# Spin-orbit coupling as a sum of triplet operators

**Student:** I want selection rules for the one-electron spin-orbit operator in a many-electron state. Where do we start?

**Lecturer:** With premises. The nuclei are clamped, there is no external magnetic field, and $V(\mathbf r)$ is a real potential energy. In SI units the operator is

$$H_{SO}=\sum_{e}\mathbf h(e)\cdot\tfrac12\boldsymbol\sigma(e),\qquad \mathbf h=\frac{\hbar}{2m^2c^2}\,\nabla V\times\mathbf p ,$$

where $e$ runs over electrons. The Pauli matrices are dimensionless, so $\mathbf h$ is an energy. The orbitals $\phi_p$ are real, orthonormal and vanish at infinity. Spins are $\alpha,\beta$, and superscripts $x,y,z$ denote Cartesian components.

**Student:** Is $\mathbf h$ even Hermitian? $\nabla V$ and $\mathbf p$ don't commute.

**Lecturer:** Write $h^k\propto\sum_{lm}\varepsilon_{klm}(\partial_lV)\,p_m$. Reversing the order of the factors adds $-i\hbar\sum_{lm}\varepsilon_{klm}\partial_m\partial_lV$, an antisymmetric symbol contracted with a symmetric second derivative. That is zero, so $h^k$ is Hermitian.

Since $\mathbf p=-i\hbar\nabla$, each $h^k$ is $-i$ times a real differential operator. Between real orbitals, $h^k_{pq}=\int\phi_p h^k\phi_q\,d^3r$ is therefore imaginary. Hermiticity then gives

$$h^k_{qp}=(h^k_{pq})^*=-h^k_{pq}. \tag{1}$$

The matrix is imaginary and antisymmetric, with zero diagonal.

## The triplet operators

**Student:** Now second quantisation.

**Lecturer:** A one-electron operator becomes its spin-orbital matrix elements times $a^\dagger_{p\sigma}a_{q\tau}$. Here the matrix elements factorise into $h^k_{pq}(\sigma_k/2)_{\sigma\tau}$, so

$$H_{SO}=\sum_{pq}\mathbf h_{pq}\cdot\mathbf T_{pq},\qquad T^k_{pq}=\sum_{\sigma\tau}\left(\tfrac12\sigma_k\right)_{\sigma\tau}a^\dagger_{p\sigma}a_{q\tau}. \tag{2}$$

Written out,

$$\begin{aligned}
T^x_{pq}&=\tfrac12\left(a^\dagger_{p\alpha}a_{q\beta}+a^\dagger_{p\beta}a_{q\alpha}\right),\\
T^y_{pq}&=\tfrac1{2i}\left(a^\dagger_{p\alpha}a_{q\beta}-a^\dagger_{p\beta}a_{q\alpha}\right),\\
T^z_{pq}&=\tfrac12\left(a^\dagger_{p\alpha}a_{q\alpha}-a^\dagger_{p\beta}a_{q\beta}\right).
\end{aligned}$$

**Student:** You call them triplet operators. Calling them that doesn't make them so.

**Lecturer:** Then let us compute their commutators with the total spin $\mathbf S=\sum_r\mathbf T_{rr}$, in units of $\hbar$. Let capitals label spin orbitals. The anticommutation rules give

$$a^\dagger_Pa_Qa^\dagger_Ra_U=\delta_{QR}a^\dagger_Pa_U-a^\dagger_Pa^\dagger_Ra_Qa_U .$$

In the reversed product the four-operator string is the same, because it takes two sign changes to reorder it. It cancels in the commutator:

$$[a^\dagger_Pa_Q,a^\dagger_Ra_U]=\delta_{QR}a^\dagger_Pa_U-\delta_{PU}a^\dagger_Ra_Q .$$

So the commutator of two one-body operators is the one-body operator of the matrix commutator. For $S_j$ the matrix is the orbital identity times $\sigma_j/2$. For $T^k_{pq}$ it is an orbital unit matrix times $\sigma_k/2$. Only the spin parts fail to commute, and

$$[S_j,T^k_{pq}]=i\sum_l\varepsilon_{jkl}T^l_{pq}. \tag{3}$$

This defines a vector operator in spin space, that is, a tensor operator of rank 1. Its spherical components are

$$T_{+1}=-\tfrac1{\sqrt2}a^\dagger_{p\alpha}a_{q\beta},\quad T_0=T^z_{pq},\quad T_{-1}=\tfrac1{\sqrt2}a^\dagger_{p\beta}a_{q\alpha}.$$

## Selection rules

**Student:** And the selection rules follow?

**Lecturer:** The spin-free Hamiltonian $H_0$ is built from $E_{pq}=\sum_\sigma a^\dagger_{p\sigma}a_{q\sigma}$. These have the identity as spin part, so they commute with $\mathbf S$, and we may choose eigenstates of $H_0$ with definite $S,M$. The Wigner–Eckart theorem, applied to (3), says

$$\langle\gamma'S'M'|T_m|\gamma SM\rangle=\langle SM;1m|S'M'\rangle\,t ,$$

with $t$ independent of $M,M',m$. The Clebsch–Gordan coefficient vanishes unless

$$|S-1|\le S'\le S+1,\qquad M'=M+m. \tag{4}$$

Hence $\Delta S=0,\pm1$, and $S=0\to S'=0$ is excluded.

**Student:** Can I see the singlet case without the theorem?

**Lecturer:** Yes. A singlet obeys $S_j|\gamma\rangle=0$ for every $j$. Put (3) between two singlets. The left side is zero because $S_j$ acts on one of them in each term. For each $l$ choose $j,k$ as the other two axes; then $\langle\gamma'|T^l_{pq}|\gamma\rangle=0$. By (2), $H_{SO}$ has no element between singlets.

**Student:** So for $S>0$ there is a diagonal element, $\Delta S=0$. A triplet should shift at first order.

**Lecturer:** Not if the level is orbitally non-degenerate, meaning that its $2S+1$ spin components exhaust it. Within one multiplet the Wigner–Eckart theorem makes every vector operator proportional to $\mathbf S$:

$$\langle SM'|T^k_{pq}|SM\rangle=t_{pq}\langle SM'|S_k|SM\rangle,\qquad t_{pq}=\frac{\langle SS|T^z_{pq}|SS\rangle}{S}.$$

In the basis of determinants of real orbitals, $H_0$, $S^2$ and $S_z$ have real matrices. The component $M=S$ is the single state of its level with that $M$, so its coefficients can be chosen real. The matrix of $T^z_{pq}$ is real too, so $t_{pq}$ is real. Since $(T^z_{pq})^\dagger=T^z_{qp}$, we get $t_{qp}=t_{pq}^*=t_{pq}$. Therefore

$$\langle SM'|H_{SO}|SM\rangle=\sum_k\langle SM'|S_k|SM\rangle\sum_{pq}h^k_{pq}t_{pq}=0, \tag{5}$$

because an antisymmetric matrix is contracted with a symmetric one. The whole $(2S+1)\times(2S+1)$ block vanishes, not merely its diagonal.

**Student:** I can break that. Take one electron in $(\phi_x+i\phi_y)/\sqrt2$ with $h^z_{xy}=-i\lambda_z$.

**Lecturer:** Its orbital expectation value is $\tfrac12(ih^z_{xy}-ih^z_{yx})=ih^z_{xy}=\lambda_z$, and spin $\alpha$ gives $\langle H_{SO}\rangle=\lambda_z/2$. For this to be an eigenstate of a real $H_0$, its complex conjugate must be one with the same energy. That conjugate is a different orbital, so the level is degenerate and the premise of (5) is gone. In the real basis the same coupling sits off the diagonal: $\langle x\alpha|H_{SO}|y\alpha\rangle=h^z_{xy}/2$. It also shows that $\Delta S=0$ elements between different orbital states can survive.

## Singlet to triplet

**Student:** Give me an element that is not zero.

**Lecturer:** Let $|D\rangle$ be a closed-shell determinant, for instance a Hartree–Fock singlet, with $i$ occupied and $v$ empty. The normalised triplets are

$$\begin{aligned}
|{}^3vi,0\rangle&=\tfrac1{\sqrt2}\left(a^\dagger_{v\alpha}a_{i\alpha}-a^\dagger_{v\beta}a_{i\beta}\right)|D\rangle=\sqrt2\,T^z_{vi}|D\rangle,\\
|{}^3vi,+1\rangle&=-a^\dagger_{v\alpha}a_{i\beta}|D\rangle,\qquad
|{}^3vi,-1\rangle=a^\dagger_{v\beta}a_{i\alpha}|D\rangle .
\end{aligned}$$

For $M=0$, the components $T^x$ and $T^y$ change $M$, so $T^z$ alone contributes. To return to $D$, an electron must move from $v$ to $i$, which fixes $p=i$, $q=v$:

$$\langle D|H_{SO}|{}^3vi,0\rangle=\sqrt2\,h^z_{iv}\langle D|T^z_{iv}T^z_{vi}|D\rangle .$$

The $\alpha\alpha$ and $\beta\beta$ products each give $\tfrac14$. The mixed products vanish, since they do not restore $D$. The expectation value is $\tfrac12$, and

$$\boxed{\langle D|H_{SO}|{}^3vi,0\rangle=\frac{h^z_{iv}}{\sqrt2}} \tag{6}$$

with magnitude $|h^z_{iv}|/\sqrt2$.

**Student:** And $M=\pm1$? You can't just drop them.

**Lecturer:** Collect coefficients in (2). The operator $a^\dagger_{i\beta}a_{v\alpha}$ carries $\tfrac12(h^x_{iv}+ih^y_{iv})$, and $a^\dagger_{i\alpha}a_{v\beta}$ carries $\tfrac12(h^x_{iv}-ih^y_{iv})$. So

$$\langle D|H_{SO}|{}^3vi,\pm1\rangle=\mp\tfrac12\left(h^x_{iv}\pm ih^y_{iv}\right). \tag{7}$$

Adding the three squared magnitudes, the cross terms in $h^xh^y$ cancel and leave $\tfrac12\sum_k|h^k_{iv}|^2$. This sum does not depend on the choice of spin axis.

## A model of intersystem crossing in the NV⁻ centre

**Student:** Now the NV⁻ centre in diamond. Which sublevels of an excited triplet cross to a singlet?

**Lecturer:** We answer for an assumed model of the centre. It has a threefold axis $z$ and mirror planes through it, one of them the $yz$ plane. It has a fully symmetric orbital $u$, a degenerate pair $x,y$ that transforms like the coordinates, and four electrons. All other electrons form closed shells that stay unchanged. The final state is the fully symmetric singlet

$$|\Psi\rangle=\tfrac1{\sqrt2}\left(|D_x\rangle+|D_y\rangle\right),\qquad D_x=u^2x^2,\quad D_y=u^2y^2 .$$

The initial triplets have one electron in $u$ and three in the pair. $\Theta_y$ comes from $D_x$ by $u\to y$, and $\Theta_x$ from $D_y$ by $u\to x$, with the phases above.

**Student:** There are six numbers $h^k_{ux},h^k_{uy}$. Do you assume them all?

**Lecturer:** Symmetry leaves one. $\mathbf h$ is an axial vector under the operations that preserve $V$. A rotation about $z$ by a third of a turn leaves $h^z$ and $u$ unchanged, while the pair $x,y$ contains no invariant combination. So $h^z_{ux}=h^z_{uy}=0$.

The mirror $x\to-x$ keeps $h^x$ and the orbital $y$, and reverses $h^y$ and the orbital $x$. So $h^x_{ux}=h^y_{uy}=0$. Under the rotation, $(h^x,h^y)$ and $(x,y)$ turn alike. The $2\times2$ array of elements must then commute with the rotation matrix, which makes its off-diagonal entries opposite:

$$h^x_{uy}=i\lambda,\qquad h^y_{ux}=-i\lambda,\qquad \lambda\ \text{real}. \tag{8}$$

**Student:** But $\Psi$ has two determinants, and (6) and (7) were for one.

**Lecturer:** $D_y$ and $\Theta_y$ differ by two electron moves, so a one-electron operator cannot connect them. The same holds for $D_x$ and $\Theta_x$. Each triplet therefore sees one determinant, with weight $1/\sqrt2$. From (6), (7) and (8),

$$\langle\Psi|H_{SO}|\Theta_{x,y},0\rangle=0,\qquad |\langle\Psi|H_{SO}|\Theta_{x,y},\pm1\rangle|^2=\frac12\cdot\frac{\lambda^2}{4}=\frac{\lambda^2}{8}. \tag{9}$$

At first order in $H_{SO}$, the $M=0$ sublevels of this model do not cross to $\Psi$, and the $M=\pm1$ sublevels do.

**Student:** Then give me a rate.

**Lecturer:** Fermi's golden rule needs a quasi-continuum of final states and a weak coupling. Assume the following:

- The four $M=\pm1$ states are degenerate and equally populated. Each starts in its vibrational ground state, and $\lambda$ does not depend on the nuclear positions.
- One vibrational mode couples. It has the same frequency in both electronic states, but its equilibrium position is displaced by $d$ in units of its oscillator length.
- The singlet lies lower by $n$ vibrational quanta, and each vibronic line is spread evenly over one quantum $\hbar\omega$.

The displaced ground state is a coherent state of the final oscillator. Its weight on level $n$ is the Poisson weight $w_n=e^{-\eta}\eta^n/n!$, with $\eta=d^2/2$. The weight per unit energy is $w_n/\hbar\omega$, so the mean rate is

$$\Gamma=\frac{2\pi}{\hbar}\,\frac{\lambda^2}{8}\,\frac{w_n}{\hbar\omega}. \tag{10}$$

For the mode we adopt the compiled optical phonon (LTO) wavenumber of diamond, 1332 cm⁻¹ (arXiv:cond-mat/0412643). The other inputs are assumed: $\lambda$ = 0.1 meV, $\eta$ = 1.5 and $n$ = 2.

| Quantity | Value |
|---|---|
| $\hbar\omega$ | 165 meV |
| coupling $\lambda/\sqrt8$ | 0.0354 meV |
| $w_n$ | 0.251 |
| $w_n/\hbar\omega$ | 1.52 eV⁻¹ |
| $\Gamma$ for $M=\pm1$ | 1.81 × 10⁷ s⁻¹ |
| $1/\Gamma$ | 55.1 ns |

**Student:** Is that coupling weak enough for the golden rule?

**Lecturer:** The decay width $\hbar\Gamma$ is less than a thousandth of the band width $\hbar\omega$, so the decay is slow on the time scale set by the band. The model's $M=\pm1$ sublevels thus cross with a mean rate of 1.81 × 10⁷ s⁻¹, while by (9) its $M=0$ sublevels have zero rate in the same order.

Energy gaps of one, two and three vibrational quanta are compared here through the mean rate (10) as a function of $\eta$, with $\lambda$ = 0.1 meV and the mode at 1332 cm⁻¹ held fixed. Each rate peaks at $\eta=n$. The smallest gap therefore gives the fastest crossing only below $\eta=2$, and above $\eta=3$ the largest of the three does.

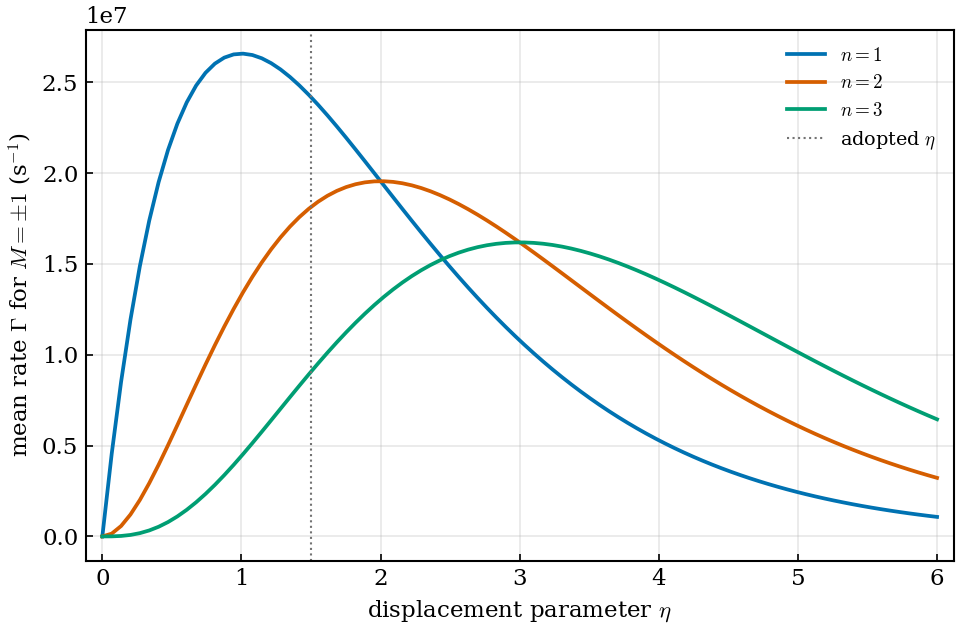

